\section*{Office hours: a slab relaxing through its surface and its bulk}

\textbf{Lecturer:} An oxide bar is in equilibrium with the gas around it at a fixed temperature. At time $t=0$ the oxygen partial pressure is stepped to a new value and then held. We want the conductance of the bar as a function of time, and the slowest time constant in it. The bar has thickness $2l$ and fills $-l<x<l$. The faces at $x=\pm l$ meet the gas, and the other four sides are sealed. These are the premises.
\begin{enumerate}
\item The oxygen concentration $c(x,t)$ follows Fick's first law, $J=-D\,\partial c/\partial x$, with a constant chemical diffusion coefficient $D>0$. The flux $J$ counts as positive towards $+x$.
\item At each open face the outward flux is $k(c-c_\infty)$, with a constant exchange coefficient $k>0$. Here $c_\infty$ is the concentration in equilibrium with the new gas.
\item At $t=0$ the concentration is $c_0$ everywhere, and $c_0\neq c_\infty$.
\item The local conductivity is linear in $c$ over the step, $\sigma=\sigma_0+\sigma_1(c-c_0)$ with $\sigma_1\neq0$. The current runs along the bar between two end faces, each at one potential.
\end{enumerate}

\textbf{Student:} The layers near the faces change first. Why should the conductance report the average concentration, and not favour those layers?

\textbf{Lecturer:} Let $y$ run along the bar, with length $L$, width $s$ and applied voltage $V$. Try a potential that is linear in $y$ and independent of $x$. The current density is then $\sigma V/L$ in magnitude and points along $y$. Since $\sigma$ does not depend on $y$, this current has no divergence, and none of it crosses the side faces. The trial potential therefore solves the conduction problem. All layers see the same field and conduct in parallel:
\begin{equation}
G(t)=\frac{s}{L}\int_{-l}^{l}\sigma\,dx
=G(0)+\frac{s\,\sigma_1}{L}\,M(t),\qquad
M(t)=\int_{-l}^{l}(c-c_0)\,dx .
\label{cond}
\end{equation}
$M$ is the oxygen uptake per unit area of the slab, negative if oxygen leaves. Its final value is $M_\infty=2l(c_\infty-c_0)$, provided that $c$ tends to $c_\infty$, which the solution will show. Dividing the change in $G$ by its final change cancels $s\sigma_1/L$:
\begin{equation}
\frac{G(t)-G(0)}{G(\infty)-G(0)}=\frac{M(t)}{M_\infty}.
\label{norm}
\end{equation}

\textbf{Student:} Then we need $M(t)$. Which variables do we use?

\textbf{Lecturer:} Measure the remaining deviation as a fraction of the step, and scale length and time:
\begin{equation}
u=\frac{c_\infty-c}{c_\infty-c_0},\qquad \xi=\frac{x}{l},\qquad
\theta=\frac{Dt}{l^2},\qquad B=\frac{lk}{D}.
\end{equation}
Conservation of oxygen, $\partial c/\partial t=-\partial J/\partial x$, together with Fick's first law gives $\partial c/\partial t=D\,\partial^2c/\partial x^2$. At $x=l$ the outward flux is $J$, so $-D\,\partial c/\partial x=k(c-c_\infty)$. At $x=-l$ the outward flux is $-J$, which reverses the sign of the derivative. In scaled form, with subscripts for derivatives,
\begin{equation}
u_\theta=u_{\xi\xi},\qquad u_\xi(\pm1,\theta)=\mp B\,u(\pm1,\theta),\qquad u(\xi,0)=1 .
\label{prob}
\end{equation}
One number, $B$, is left in the problem.

\textbf{Student:} At $\theta=0$ the profile is flat, so $u_\xi=0$ at the face. The boundary condition demands $-B$ there. Isn't that a contradiction?

\textbf{Lecturer:} The boundary condition is imposed for $\theta>0$. The initial profile is to be approached in the mean-square sense as $\theta\to0$, and that does not fix the slope at the face at $\theta=0$. These demands still leave one solution. Let $v$ be the difference of two solutions. Multiply its diffusion equation by $v$ and integrate by parts:
\begin{equation}
\frac{d}{d\theta}\,\frac12\int_{-1}^{1}v^2d\xi
=-\int_{-1}^{1}v_\xi^2\,d\xi-B\left[v(1)^2+v(-1)^2\right]\le0 .
\end{equation}
The integral of $v^2$ starts at zero, cannot grow and cannot be negative, so $v=0$.

\textbf{Student:} Does that also give the symmetry about the midplane?

\textbf{Lecturer:} Yes. If $u(\xi,\theta)$ solves the problem, so does $u(-\xi,\theta)$, and uniqueness makes them equal. Hence $u_\xi(0,\theta)=0$, and it is enough to treat $0<\xi<1$.

Now look for products $X(\xi)\,T(\theta)$. The diffusion equation gives $T'/T=X''/X$. The left side depends on $\theta$ and the right side on $\xi$, so both equal a constant, which we call $-\lambda$.

\textbf{Student:} You are about to choose $\lambda$ positive. What rules out a growing solution?

\textbf{Lecturer:} The boundary conditions do. They make the problem for $X$ self-adjoint, so $\lambda$ is real and $X$ can be taken real. Multiply $-X''=\lambda X$ by $X$ and integrate by parts, with $X'(0)=0$ and $X'(1)=-BX(1)$:
\begin{equation}
\lambda\int_0^1X^2d\xi=\int_0^1X'^2d\xi+B\,X(1)^2 .
\end{equation}
The right side is not negative. It could vanish if $X$ were constant and zero at the face, but then $X$ would be zero throughout. So $\lambda=b^2$ with $b>0$. The solution with zero slope at the midplane is $X=\cos b\xi$, and the condition at the face reads $b\sin b=B\cos b$, or
\begin{equation}
b\tan b=B .
\label{eig}
\end{equation}

\textbf{Student:} You divided by $\cos b$. Did that lose a root?

\textbf{Lecturer:} No. If $\cos b=0$, then $b\sin b\neq0$ and the condition fails. The roots are also easy to locate. For $n=1,2,\dots$ the function $b\tan b$ rises continuously from 0 to infinity on the interval from $(n-1)\pi$ to $(n-\frac12)\pi$, so that interval holds one root $b_n$. Between these intervals the tangent is negative, and at multiples of $\pi$ it is zero, so no other positive roots exist. In particular
\begin{equation}
0<b_1<\frac{\pi}{2},\qquad b_n>\pi\quad(n\ge2).
\label{where}
\end{equation}

\textbf{Student:} For a Fourier series I know that the cosines are orthogonal. These $b_n$ are not evenly spaced. Why may I project on them?

\textbf{Lecturer:} Orthogonality comes from the boundary conditions, not from the spacing. Write $X_n=\cos b_n\xi$ and integrate by parts twice:
\begin{equation}
(b_m^2-b_n^2)\int_0^1X_mX_n\,d\xi=\Big[X_mX_n'-X_m'X_n\Big]_0^1=0 .
\end{equation}
At $\xi=0$ both slopes vanish. At $\xi=1$ the two products are both $-BX_mX_n$ and cancel. The Sturm--Liouville theorem for a regular problem on a finite interval adds that the $X_n$ are complete in the mean-square sense. So the initial value 1 can be expanded in them, and each mode then decays by its own exponential:
\begin{equation}
u=\sum_{n=1}^{\infty}A_n\cos(b_n\xi)\,e^{-b_n^2\theta},\qquad
A_n=\frac{1}{N_n}\int_0^1\cos b_n\xi\,d\xi=\frac{\sin b_n}{b_nN_n},
\label{series}
\end{equation}
where $N_n$ is the integral of $X_n^2$. For $\theta>0$ the exponentials allow differentiation term by term, so the sum satisfies the diffusion equation and the boundary conditions. It also tends to zero at long times, so $c$ tends to $c_\infty$ as required.

\textbf{Student:} The formula I have seen contains no sines. Where do they go?

\textbf{Lecturer:} The root condition removes them. With $\tan b_n=B/b_n$,
\begin{equation}
\cos^2b_n=\frac{b_n^2}{b_n^2+B^2},\qquad \sin^2b_n=\frac{B^2}{b_n^2+B^2},\qquad
\sin b_n\cos b_n=\frac{Bb_n}{b_n^2+B^2}.
\end{equation}
The norm becomes
\begin{equation}
N_n=\int_0^1\cos^2b_n\xi\,d\xi=\frac12+\frac{\sin b_n\cos b_n}{2b_n}
=\frac{b_n^2+B^2+B}{2(b_n^2+B^2)} .
\label{nn}
\end{equation}
The uptake needs the average of $u$ over the slab. Averaging $\cos b_n\xi$ gives another factor $\sin b_n/b_n$, so mode $n$ enters with the weight
\begin{equation}
w_n=\frac{\sin^2b_n}{b_n^2N_n}=\frac{2B^2}{b_n^2\,(b_n^2+B^2+B)} .
\label{weight}
\end{equation}
The definition of $u$ gives $c-c_0=(c_\infty-c_0)(1-u)$. Integration over the slab then yields
\begin{equation}
\boxed{\;\frac{M(t)}{M_\infty}=1-\sum_{n=1}^{\infty}
\frac{2B^2\,e^{-b_n^2Dt/l^2}}{b_n^2\,(b_n^2+B^2+B)},\qquad b_n\tan b_n=B\;}
\label{main}
\end{equation}

\textbf{Student:} At $t=0$ this must be zero. I do not see that the weights add up to 1.

\textbf{Lecturer:} Use Parseval's theorem for the function 1 on $0<\xi<1$. Its squared norm is 1, and the contribution of mode $n$ is $(\sin b_n/b_n)^2/N_n$, which is $w_n$. So
\begin{equation}
\sum_{n=1}^\infty w_n=1,\qquad w_n>0 .
\label{sumw}
\end{equation}

\textbf{Student:} That tests the weights but not the decay rates. Is there a test of both that avoids the roots?

\textbf{Lecturer:} Take the area under the curve of the remaining deviation. Let $\bar u=1-M/M_\infty$ be the average of $u$, and define the auxiliary function
\begin{equation}
p(\xi)=\frac1B+\frac{1-\xi^2}{2},\qquad p''=-1,\quad p'(0)=0,\quad p'(1)=-B\,p(1).
\end{equation}
Multiply the diffusion equation by $p$ and integrate by parts twice. The boundary terms cancel as they did for orthogonality, and what remains is
\begin{equation}
\frac{d}{d\theta}\int_0^1p\,u\,d\xi=\int_0^1p''u\,d\xi=-\bar u .
\end{equation}
Integrate over all $\theta>0$. At the start $u=1$, and at the end $u=0$, so the area in scaled time is the integral of $p$, which is $1/B+1/3$. In ordinary time,
\begin{equation}
\bar\tau=\int_0^\infty\left(1-\frac{M}{M_\infty}\right)dt=\frac lk+\frac{l^2}{3D}.
\label{area}
\end{equation}
Integrating the series term by term gives $\sum w_n/b_n^2$ in scaled time, which must therefore equal $1/B+1/3$ for every $B$.

\textbf{Student:} I was told that $l/k+l^2/3D$ is the slowest time constant when $B$ is small. Now you call it an area, and for every $B$. Which is it?

\textbf{Lecturer:} Both statements hold, and they concern different quantities. The slowest mode is $n=1$, because $b_1$ is the smallest root. Its time constant is
\begin{equation}
\tau_1=\frac{l^2}{D\,b_1^2} .
\end{equation}
The area is the average of all the mode times with weights $w_n$, so it is smaller than $\tau_1$. To see how close the two are, split $\tau_1$. The root condition says $1/B=(b_1\cot b_1)/b_1^2$. Add and subtract this in $1/b_1^2$:
\begin{equation}
\tau_1=\frac lk+f(b_1)\,\frac{l^2}{D},\qquad f(b)=\frac{1-b\cot b}{b^2}.
\label{split}
\end{equation}
The first term contains $k$ and no $D$. The second is a diffusion time with a coefficient $f$ that still depends on $B$ through $b_1$.

\textbf{Student:} Then the split hides the difficulty in $f$. It could be anything.

\textbf{Lecturer:} It is confined to a narrow range. The partial-fraction expansion of the cotangent, valid when $b$ is not a multiple of $\pi$, is
\begin{equation}
b\cot b=1-\sum_{n=1}^{\infty}\frac{2b^2}{n^2\pi^2-b^2}
\quad\Longrightarrow\quad
f(b)=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-b^2}.
\label{pf}
\end{equation}
Each term grows with $b$ for $0<b<\pi$, so $f$ does too. As $b\to0$ the sum tends to $(2/\pi^2)(\pi^2/6)=1/3$. At $b=\pi/2$ the cotangent vanishes and $f=4/\pi^2$. Since $b_1$ lies between these two points,
\begin{equation}
\frac lk+\frac{l^2}{3D}<\tau_1<\frac lk+\frac{4\,l^2}{\pi^2D}\qquad\text{for every }B>0 .
\label{bounds}
\end{equation}

\textbf{Student:} And the two limits?

\textbf{Lecturer:} For small $B$, use $\tan b\ge b$ on $0<b<\pi/2$. It gives $b_1^2\le b_1\tan b_1=B$, so $b_1\to0$ and $f\to1/3$. For large $B$, use $b_1<\pi/2$. It gives $\tan b_1=B/b_1>2B/\pi$, so $b_1\to\pi/2$ and $f\to4/\pi^2$, while $l/k$ is the fraction $1/B$ of $l^2/D$ and drops out. Therefore
\begin{equation}
\tau_1\to\frac lk+\frac{l^2}{3D}\quad(B\to0),\qquad
\tau_1\to\frac{4\,l^2}{\pi^2D}\quad(B\to\infty).
\label{limits}
\end{equation}
In the first limit the leading term is $l/k$, and doubling the thickness doubles the time. In the second limit doubling the thickness multiplies the time by four.

\textbf{Student:} So the change from one behaviour to the other comes at the critical thickness $D/k$?

\textbf{Lecturer:} State which thickness you mean. The condition $B=1$ defines a critical half-thickness
\begin{equation}
l_c=\frac Dk ,
\end{equation}
and the full thickness of that slab is $2D/k$. This is a convention that sets the scale; no sudden change happens there. By \eqref{split}, the share of the surface term in $\tau_1$ is
\begin{equation}
\frac{l/k}{\tau_1}=\frac{b_1^2}{B}=b_1\cot b_1 .
\label{share}
\end{equation}
At $l=l_c$ this share is 74.0 percent, so the surface still leads.

\textbf{Student:} Then where are the two terms equal?

\textbf{Lecturer:} Where $b_1\cot b_1=\frac12$. By \eqref{pf}, $b\cot b$ falls steadily from 1 to 0 as $b$ goes from 0 to $\pi/2$, so there is one such point. It gives $b_1=1.17$ and $B=2b_1^2=2.72$. Equal shares thus require a half-thickness of 2.72 times $l_c$.

How does the slowest time pass from surface control to bulk control as the bar gets thicker? The plot shows $\tau_1$ in units of $D/k^2$ against $l/l_c$ at fixed $k$ and $D$, together with the surface term $l/k$ and the bulk limit $4l^2/(\pi^2D)$. The curve follows the surface line for thin bars and the steeper bulk line for thick ones, with a gradual bend around the marked half-thickness of equal shares, 2.72 times the critical one.

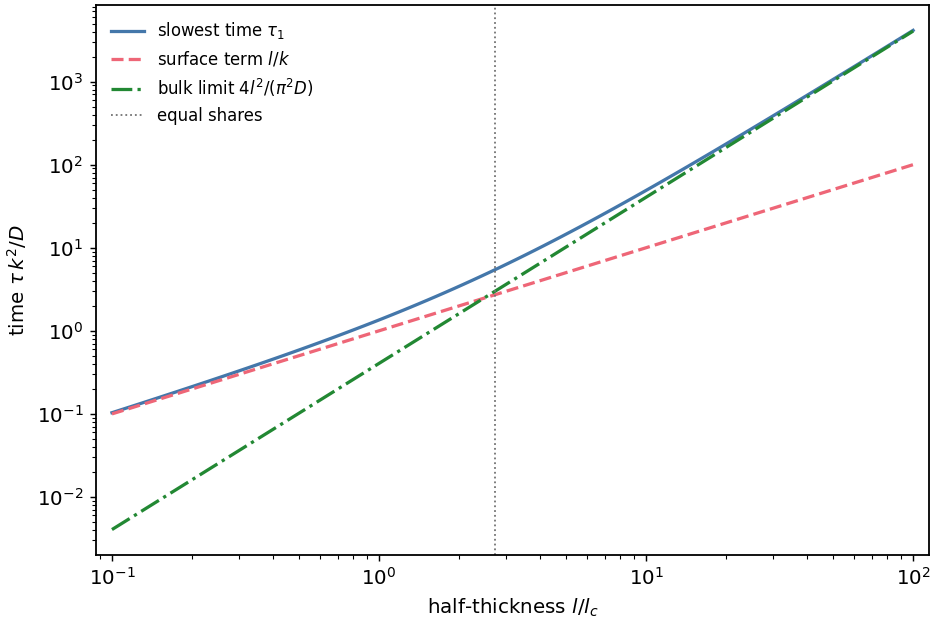

\textbf{Student:} If I measure $\tau_1$ on one bar, do I get $k$ and $D$?

\textbf{Lecturer:} No. Choose any $k$ larger than $l/\tau_1$. Then \eqref{share} has one solution $b_1$ between 0 and $\pi/2$, and $D=l^2/(\tau_1b_1^2)$ reproduces the same $\tau_1$. A whole family of pairs fits. The areas of two bars with the same $k$ and $D$ but different $l$ do settle the matter, because \eqref{area} gives
\begin{equation}
\frac{\bar\tau}{l}=\frac1k+\frac{l}{3D} .
\end{equation}
This is a straight line in $l$, with intercept $1/k$ and slope $1/(3D)$, and two points fix it.

\textbf{Student:} Let me see numbers for a (La,Sr)(Co,Fe)O$_3$ bar.

\textbf{Lecturer:} We take a model bar of that kind. Its thickness is 0.8 mm, so $l=0.400$ mm. The transport parameters are assumed: $D=0.001$ mm$^2$/s and $k=0.002$ mm/s. The results therefore belong to the model. The critical half-thickness and the control number are
\begin{equation}
l_c=\frac Dk=0.500\ \text{mm},\qquad B=\frac{l}{l_c}=0.800 .
\end{equation}
The first root of $b\tan b=B$ is $b_1=0.791$, and \eqref{weight} gives $w_1=0.990$. The slowest time is
\begin{equation}
\tau_1=\frac{l^2}{Db_1^2}=256\ \text{s}.
\end{equation}

\textbf{Student:} Does it respect your bounds?

\textbf{Lecturer:} The surface term $l/k$ is 200 s. The lower bound in \eqref{bounds} is 253 s and the upper bound is 265 s, so $\tau_1$ lies between them. The surface term makes up 78.2 percent of $\tau_1$. Pure bulk control with the same $D$ would give $4l^2/(\pi^2D)=64.8$ s, which is too short for this bar.

\textbf{Student:} Suppose the conductance rises by 3 percent in all. What has it done after 120 s?

\textbf{Lecturer:} Keep the first term and bound the others. Their weights add up to $1-w_1$ by \eqref{sumw}, and their roots exceed $\pi$ by \eqref{where}. Together they contribute less than
\begin{equation}
(1-w_1)\,e^{-\pi^2Dt/l^2},
\end{equation}
which is 5.9 parts per million of the step at this time. Hence
\begin{equation}
\frac{M(t)}{M_\infty}\approx1-w_1e^{-t/\tau_1}=0.381 .
\end{equation}
By \eqref{norm} the conductance has completed the same fraction of its change, so it stands 1.14 percent above its starting value.